# Magnetization jump from the slope of a transition line

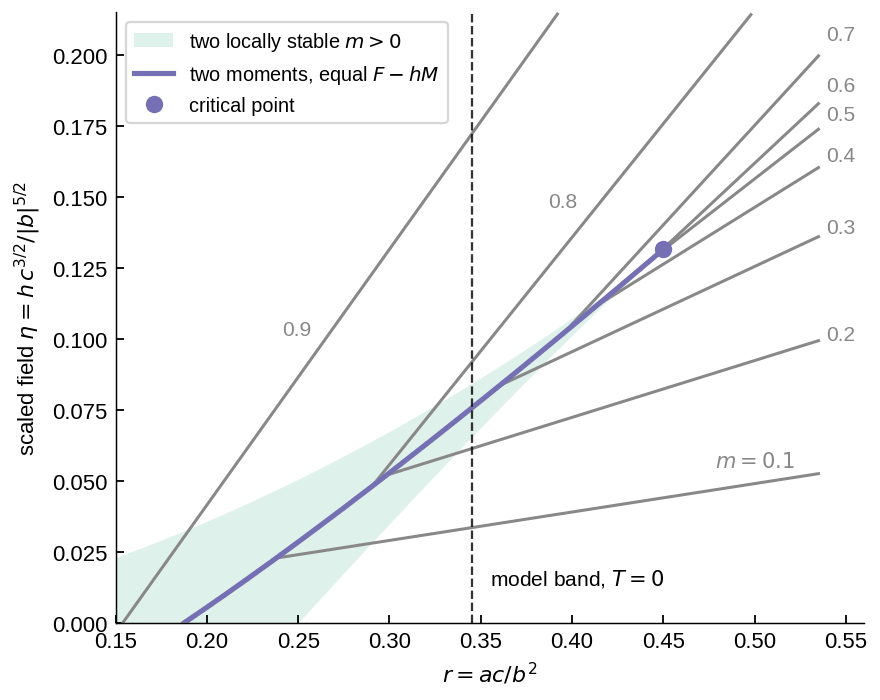

Some metals are non-magnetic until a field makes their moment jump. In a Landau model, the energy at moment $M$ (in $\mu_B$ per cell) is

$$F=\tfrac a2M^2+\tfrac b4M^4+\tfrac c6M^6,\qquad a,c>0,\quad b<0,$$

and a field of energy $h$ per $\mu_B$ adds $-hM$. The figure uses the scaled moment $m=M\sqrt{c/|b|}$. Grey lines join states of equal $m$; on the blue line, a low moment $m_1$ and a high moment $m_2$ have equal energy.

**The law.** Take a small step $(dr,d\eta)$ along the blue line. Each state's scaled energy, $\tfrac12rm^2-\tfrac14m^4+\tfrac16m^6-\eta m$, changes by $\tfrac12m^2\,dr-m\,d\eta$. The shift of $m$ itself adds nothing to first order, because both states are stationary. The two energies must stay equal, so

$$\frac{d\eta}{dr}=\frac{m_2^2-m_1^2}{2(m_2-m_1)}=\frac{m_1+m_2}{2}.$$

This is a magnetic Clapeyron equation: the slope of the transition line is the mean of the two moments.

**The readings.** The dashed line marks a model band at zero temperature, not a real metal. Around it, the blue line rises from $\eta=0.053$ at $r=0.30$ to $0.104$ at $r=0.40$:

$$\frac{m_1+m_2}{2}\approx\frac{0.104-0.053}{0.10}=0.51\pm0.02,$$

if each height is good to $0.001$.

For $m_1$, look below the blue line. The grey lines for 0.2 and 0.3 end on it at either side of the dashed line, which stands about three quarters of the way from the first end to the second. So $m_1\approx0.275\pm0.01$, and

$$m_2-m_1=2(0.51-0.275)=0.47\pm0.06,$$

adding the reading errors in the worst case. This puts $m_2$ near 0.75. The grey lines that end on the blue one from above give an independent check.

**In Bohr magnetons.** For this band $\sqrt{|b|/c}=3.50$, so the jump is $1.6\pm0.2\,\mu_B$. Solving the same band without cutting the energy off at $M^6$ gives $2.09\,\mu_B$. The difference exceeds the reading error: a sharper ruler would not remove it, since it comes from the polynomial.

**A new case.** Another metal has $|b|/c=4$, and its $r$ is tuned to the blue dot, where the two moments merge. What is its moment there? Measure the slope of the blue line over its last stretch, from $r=0.40$ to the dot. With $m_1=m_2$, that slope is the scaled moment itself; multiply it by 2 to get $\mu_B$. Before multiplying, check that your slope lies between the labels of the two grey lines that start closest to the dot.